\section*{Question}

I am reading about density functional perturbation theory with smeared occupations, and I keep meeting de Gironcoli's form of the Sternheimer equation,
\begin{equation}
(H+Q-\varepsilon_n)|\Delta\psi_n\rangle=-\Big[\theta_{Fn}-\sum_m\beta_{nm}|\psi_m\rangle\langle\psi_m|\Big]\Delta V|\psi_n\rangle ,
\qquad Q=\sum_m\alpha_m|\psi_m\rangle\langle\psi_m| ,
\label{eq:stern}
\end{equation}
\begin{equation}
\beta_{nm}=\theta_{Fn}\theta_{nm}+\theta_{Fm}\theta_{mn}+\alpha_m\theta_{mn}\frac{\theta_{Fn}-\theta_{Fm}}{\varepsilon_n-\varepsilon_m}.
\label{eq:beta}
\end{equation}
Where does $\beta_{nm}$ come from? Why are bands up to a few smearing widths above the Fermi level enough, when the density response is a sum over all states? And how do I get back the familiar projector on the conduction bands for silicon when the width goes to zero?

\section*{Answer}

The plan is to differentiate the smeared density matrix, split each pair of states between its two members, and ask which linear equation the resulting vectors obey. The coefficients $\beta_{nm}$ then follow by algebra.

\subsection*{Premises and conventions}

\begin{itemize}
\item $H$ is the Kohn--Sham Hamiltonian of one spin channel in a finite orthonormal basis, hence a finite Hermitian matrix, with $H|\psi_n\rangle=\varepsilon_n|\psi_n\rangle$ and orthonormal $\psi_n$. The index $n$ includes the wavevector.
\item $\Delta V$ is the Hermitian first-order change of the self-consistent potential, taken as given at one iteration. I write $V_{mn}=\langle\psi_m|\Delta V|\psi_n\rangle$.
\item The smearing is of Fermi--Dirac form with width $\sigma>0$:
\begin{equation}
\tilde\theta(x)=\frac{1}{1+e^{-x}},\qquad
\theta_{Fn}=\tilde\theta\Big(\frac{\varepsilon_F-\varepsilon_n}{\sigma}\Big),\qquad
\theta_{nm}=\tilde\theta\Big(\frac{\varepsilon_n-\varepsilon_m}{\sigma}\Big).
\end{equation}
\item The Fermi level $\varepsilon_F$ is held fixed at first. Its shift is restored in Step 4.
\end{itemize}
Since $\tilde\theta(x)+\tilde\theta(-x)=1$, we have $\theta_{nm}+\theta_{mn}=1$. I abbreviate the difference quotient as
\begin{equation}
D_{nm}=\frac{\theta_{Fn}-\theta_{Fm}}{\varepsilon_n-\varepsilon_m},\qquad
D_{nm}=-\frac{\theta_{Fn}(1-\theta_{Fn})}{\sigma}\ \text{ if }\ \varepsilon_n=\varepsilon_m .
\label{eq:D}
\end{equation}
The second form is the limit of the first, because $\tilde\theta'(x)=\tilde\theta(x)\tilde\theta(-x)$. Note that $D_{nm}=D_{mn}$.

\subsection*{Step 1: response of the density matrix}

The density matrix is $\rho=\sum_n\theta_{Fn}|\psi_n\rangle\langle\psi_n|=(1+A)^{-1}$ with $A=e^{(H-\varepsilon_F)/\sigma}$. Differentiating $\rho(1+A)=1$ gives $\Delta\rho=-\rho\,\Delta A\,\rho$. Duhamel's formula for the derivative of a matrix exponential gives
\begin{equation}
\Delta A=\frac1\sigma\int_0^1 e^{s(H-\varepsilon_F)/\sigma}\,\Delta V\,e^{(1-s)(H-\varepsilon_F)/\sigma}\,ds .
\end{equation}
Set $a_n=(\varepsilon_n-\varepsilon_F)/\sigma$. For $\varepsilon_m\neq\varepsilon_n$ the integral yields
\begin{equation}
\langle\psi_m|\Delta\rho|\psi_n\rangle
=-\theta_{Fm}\theta_{Fn}\,\frac{e^{a_m}-e^{a_n}}{\varepsilon_m-\varepsilon_n}\,V_{mn}.
\end{equation}
Because $e^{a_n}=1/\theta_{Fn}-1$, the product $\theta_{Fm}\theta_{Fn}(e^{a_m}-e^{a_n})$ equals $\theta_{Fn}-\theta_{Fm}$. Therefore
\begin{equation}
\langle\psi_m|\Delta\rho|\psi_n\rangle=D_{nm}V_{mn}.
\label{eq:drho}
\end{equation}
For equal energies the integrand is the constant $e^{a_n}$, and the result is the second form in \eqref{eq:D}. Degenerate levels thus need no separate treatment.

\subsection*{Step 2: give each pair to its lower member}

Equation \eqref{eq:drho} is the full sum over states. Multiply each term by $1=\theta_{mn}+\theta_{nm}$ and define
\begin{equation}
|\Delta\psi_n\rangle=\sum_m\theta_{mn}D_{nm}V_{mn}\,|\psi_m\rangle .
\label{eq:dpsi}
\end{equation}
The terms with $\theta_{mn}$ add up to $\sum_n|\Delta\psi_n\rangle\langle\psi_n|$. In the terms with $\theta_{nm}$, exchange the two labels and use $D_{nm}=D_{mn}$ and $V_{nm}=V_{mn}^*$. They are the Hermitian conjugate of the first group, so
\begin{equation}
\Delta\rho=\sum_n\Big(|\Delta\psi_n\rangle\langle\psi_n|+|\psi_n\rangle\langle\Delta\psi_n|\Big),\qquad
\Delta n(\mathbf r)=2\,\mathrm{Re}\sum_n\psi_n^*(\mathbf r)\,\Delta\psi_n(\mathbf r).
\label{eq:dn}
\end{equation}
This is the density of one spin channel. No further occupation factor multiplies $\psi_n^*\Delta\psi_n$, since the occupations are already inside $\Delta\psi_n$. For the same reason $\Delta\psi_n$ is not the first-order eigenvector: its coefficients are $V_{mn}/(\varepsilon_n-\varepsilon_m)$ multiplied by $\theta_{mn}(\theta_{Fn}-\theta_{Fm})$.

The factor $\theta_{mn}$ is larger than one half when $\varepsilon_m>\varepsilon_n$. Each pair is thereby assigned mainly to its lower member, which is what will remove the empty bands.

\subsection*{Step 3: the linear equation}

Let $H+Q-\varepsilon_n$ act on \eqref{eq:dpsi} and take the component along $\psi_m$:
\begin{equation}
\langle\psi_m|(H+Q-\varepsilon_n)|\Delta\psi_n\rangle
=(\varepsilon_m-\varepsilon_n+\alpha_m)\,\theta_{mn}D_{nm}V_{mn}.
\end{equation}
By \eqref{eq:D}, $(\varepsilon_m-\varepsilon_n)D_{nm}=-(\theta_{Fn}-\theta_{Fm})$, also at equal energies, where both sides vanish. The right-hand side becomes
\begin{equation}
-\big[\theta_{mn}(\theta_{Fn}-\theta_{Fm})-\alpha_m\theta_{mn}D_{nm}\big]V_{mn}.
\end{equation}
We want this to read $-[\theta_{Fn}-\beta_{nm}]V_{mn}$. Solving for $\beta_{nm}$,
\begin{equation}
\begin{aligned}
\beta_{nm}&=\theta_{Fn}(1-\theta_{mn})+\theta_{Fm}\theta_{mn}+\alpha_m\theta_{mn}D_{nm}\\
&=\theta_{Fn}\theta_{nm}+\theta_{Fm}\theta_{mn}+\alpha_m\theta_{mn}D_{nm},
\end{aligned}
\end{equation}
which is \eqref{eq:beta}. Summing over $m$ gives \eqref{eq:stern}. The vector \eqref{eq:dpsi} does not contain $\alpha_m$, so the shifts in $Q$ and in $\beta_{nm}$ compensate each other. They serve to make the linear problem invertible.

To choose them, take two cutoffs $\varepsilon_F<E_1<E_2$. Solve \eqref{eq:stern} for the states with $\varepsilon_n\le E_1$. Set $\alpha_m=\alpha$ for the states with $\varepsilon_m\le E_2$, a set I call $M$, and $\alpha_m=0$ for the others. If $\alpha>E_1-\varepsilon_{\min}$, with $\varepsilon_{\min}$ the lowest eigenvalue, then every eigenvalue of $H+Q-\varepsilon_n$ is positive: inside $M$ it is at least $\varepsilon_{\min}+\alpha-E_1$, and outside $M$ it exceeds $E_2-E_1$. The solution is then unique and equals \eqref{eq:dpsi}.

\subsection*{Step 4: the Fermi-level shift}

The density matrix depends on $H-\varepsilon_F$. A first-order shift $\Delta\varepsilon_F$ therefore enters by replacing $\Delta V$ with $\Delta V-\Delta\varepsilon_F$ everywhere. If the number of electrons in this spin channel is fixed, $\mathrm{Tr}\,\Delta\rho=0$, and the diagonal elements of \eqref{eq:drho} give
\begin{equation}
\Delta\varepsilon_F=\frac{\sum_n\theta_{Fn}(1-\theta_{Fn})V_{nn}}{\sum_n\theta_{Fn}(1-\theta_{Fn})}.
\label{eq:shift}
\end{equation}
Below, $\Delta V$ is understood to include this replacement where it applies.

\subsection*{Step 5: why the high bands drop out}

Two sums still run over all bands: the sum over $n$ in \eqref{eq:dn} and the sum over $m$ in the projector of \eqref{eq:stern}. Both can be cut, with an error that we can bound. The tool is $\tilde\theta(x)\le e^{x}$, which also gives $\tilde\theta'(x)\le e^x$.

\textbf{The sum over $n$.} With $x_n=(\varepsilon_F-\varepsilon_n)/\sigma$,
\begin{equation}
D_{nm}=-\frac1\sigma\int_0^1\tilde\theta'\big(x_n+s(x_m-x_n)\big)\,ds,
\qquad |D_{nm}|\le\frac1\sigma e^{\max(x_n,x_m)} .
\label{eq:dbound}
\end{equation}
If $\varepsilon_m\ge\varepsilon_n$, the maximum is $x_n$, and $\theta_{mn}\le1$. If $\varepsilon_m<\varepsilon_n$, the maximum is $x_m$, but then $\theta_{mn}\le e^{(\varepsilon_m-\varepsilon_n)/\sigma}=e^{x_n-x_m}$. In both cases
\begin{equation}
\theta_{mn}|D_{nm}|\le\frac1\sigma e^{-(\varepsilon_n-\varepsilon_F)/\sigma},
\qquad
\|\Delta\psi_n\|\le\frac1\sigma e^{-(\varepsilon_n-\varepsilon_F)/\sigma}\,\|\Delta V\psi_n\| .
\label{eq:nbound}
\end{equation}
The second inequality follows from the first by adding the squared components. The solutions for $\varepsilon_n>E_1$ are thus exponentially small in the distance from the Fermi level measured in $\sigma$.

Step 5 is illustrated here by the coefficients $\sigma|D_{nm}|$ and $\sigma\theta_{mn}|D_{nm}|$ as $\varepsilon_n$ rises above the Fermi level, with the partner state held at $\varepsilon_m=\varepsilon_F-2\sigma$. The coefficient of the whole pair decreases only slowly at high $\varepsilon_n$, while the share carried by $\Delta\psi_n$ falls off exponentially and stays below the bound in \eqref{eq:nbound}. The rest of the pair is carried by $\Delta\psi_m$, the solution for the lower member, which is kept.

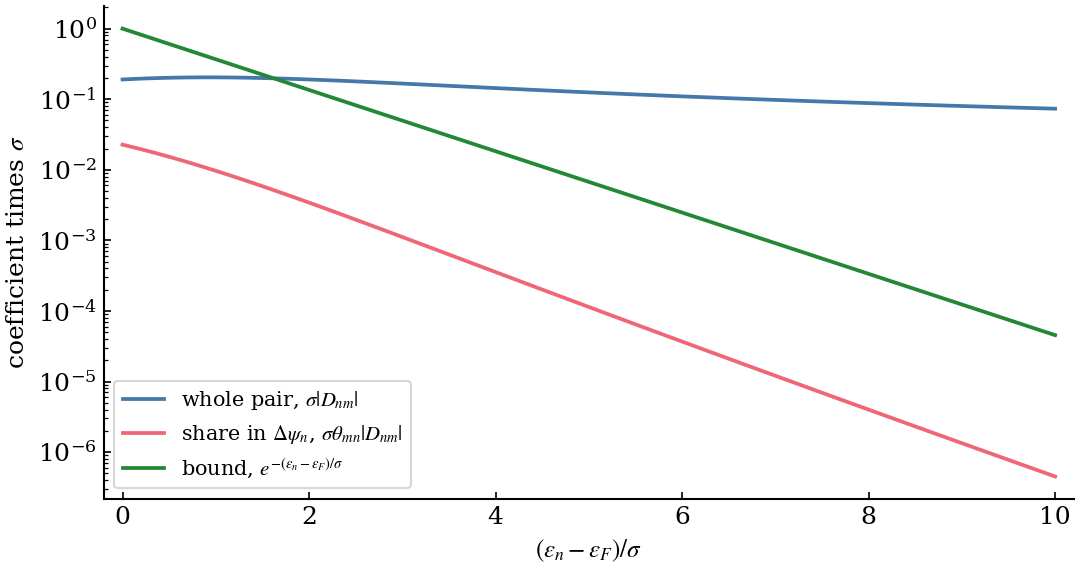

\textbf{The sum over $m$.} Outside $M$ we have $\alpha_m=0$, and
\begin{equation}
\begin{aligned}
\theta_{Fn}\theta_{nm}&\le e^{(\varepsilon_F-\varepsilon_n)/\sigma}\,e^{(\varepsilon_n-\varepsilon_m)/\sigma}=e^{-(\varepsilon_m-\varepsilon_F)/\sigma},\\
\theta_{Fm}\theta_{mn}&\le\theta_{Fm}\le e^{-(\varepsilon_m-\varepsilon_F)/\sigma},
\end{aligned}
\end{equation}
so $0\le\beta_{nm}\le2e^{-(\varepsilon_m-\varepsilon_F)/\sigma}$. Leaving out these terms changes the component of $\Delta\psi_n$ along $\psi_m$ by $\beta_{nm}V_{mn}/(\varepsilon_m-\varepsilon_n)$ in magnitude. The change $\delta\psi_n$ of the whole vector obeys
\begin{equation}
\|\delta\psi_n\|\le\frac{2e^{-(E_2-\varepsilon_F)/\sigma}}{E_2-E_1}\,\|\Delta V\psi_n\| .
\label{eq:mbound}
\end{equation}
With $E_1=\varepsilon_F+w\sigma$ and $E_2=\varepsilon_F+2w\sigma$, the prefactor is $2e^{-2w}/(w\sigma)$. Both errors go to zero as $w$ grows.

This is the sense in which bands up to a few $\sigma$ above $\varepsilon_F$ reproduce the full sum. The components of $\Delta\psi_n$ on the high empty bands are still present. They come from inverting $H+Q-\varepsilon_n$, which requires the action of $H$ on a vector and no explicit empty eigenstates outside $M$.

\subsection*{Step 6: zero width in an insulator}

Now let a gap separate valence levels $\varepsilon_v<\varepsilon_F$ from conduction levels $\varepsilon_c>\varepsilon_F$. Keep $E_1$ and $E_2$ fixed inside the gap, above $\varepsilon_F$, and let $\sigma\to0$. Then $M$ is the set of valence states, and $Q=\alpha P_v$ with $P_v=\sum_v|\psi_v\rangle\langle\psi_v|$.

\begin{itemize}
\item For two valence states, $\theta_{Fv}$ and $\theta_{Fv'}$ tend to 1. Using $\tilde\theta'(x)\le e^{-|x|}$ in the integral of \eqref{eq:dbound}, $|D_{vv'}|$ is at most $\sigma^{-1}e^{-\min(x_v,x_{v'})}$, which tends to zero. Hence $\beta_{vv'}\to\theta_{vv'}+\theta_{v'v}=1$, for degenerate states too.
\item For a valence state $v$ and a conduction state $c$, the bound on $\beta_{nm}$ outside $M$ gives $\beta_{vc}\to0$.
\item For a conduction state $n=c$, \eqref{eq:nbound} gives $\Delta\psi_c\to0$.
\end{itemize}
The bracket in \eqref{eq:stern} becomes $1-P_v=P_c$, the projector on the conduction bands:
\begin{equation}
(H+\alpha P_v-\varepsilon_v)|\Delta\psi_v\rangle=-P_c\,\Delta V|\psi_v\rangle .
\label{eq:insul}
\end{equation}
Projecting on a valence state $v'$ gives $(\varepsilon_{v'}+\alpha-\varepsilon_v)\langle\psi_{v'}|\Delta\psi_v\rangle=0$. The prefactor is positive, so $\Delta\psi_v$ lies in the conduction space, where
\begin{equation}
|\Delta\psi_v\rangle=\sum_c\frac{V_{cv}}{\varepsilon_v-\varepsilon_c}\,|\psi_c\rangle .
\end{equation}
A Fermi-level shift has no effect here. By \eqref{eq:shift} it is a weighted mean of the $V_{nn}$ and stays bounded, and $P_c$ removes a constant times $\psi_v$.

\subsection*{Numerical illustration: silicon}

Take one valence level $v$ and one conduction level $c$ separated by the fundamental gap of silicon, $E_g=$ 1.12 eV (compiled value at 300 K, Wing 2021). As model assumptions, $\varepsilon_F$ lies at midgap and is fixed, $V_{vv}=V_{cc}=0$, and the coupling is real with the assumed value $V_{cv}=$ 10 meV. Set $\alpha_c=0$ and keep $\beta_{vc}$. The bracket in \eqref{eq:stern} then gives the conduction state the weight
\begin{equation}
W=\theta_{Fv}-\beta_{vc}=\theta_{cv}(\theta_{Fv}-\theta_{Fc})=\frac{1-u}{(1+u)(1+u^2)},\qquad u=e^{-E_g/(2\sigma)} ,
\end{equation}
because $\theta_{Fv}=1/(1+u)$, $\theta_{Fc}=u/(1+u)$ and $\theta_{cv}=1/(1+u^2)$. The conduction projector has $W=1$, and the deficit is
\begin{equation}
1-W=\frac{2u+u^2+u^3}{(1+u)(1+u^2)},\qquad \frac{1-W}{u}\to2\ \text{ as }\ \sigma\to0 .
\end{equation}
The Sternheimer equation gives the amplitude $\langle\psi_c|\Delta\psi_v\rangle=-W\,V_{cv}/E_g$. For three assumed widths:

\begin{center}
\begin{tabular}{lll}
$\sigma$ (eV) & $1-W$ & $\langle\psi_c|\Delta\psi_v\rangle$\\
\hline
0.2 & 0.118 & −0.0078758\\
0.1 & 0.00738 & −0.0088627\\
0.05 & 2.73 × 10⁻⁵ & −0.0089283\\
$\to0$ & 0 & −0.0089286
\end{tabular}
\end{center}

The deficit shrinks from row to row, and the amplitude approaches $-V_{cv}/E_g$, the value given by the conduction projector in \eqref{eq:insul}.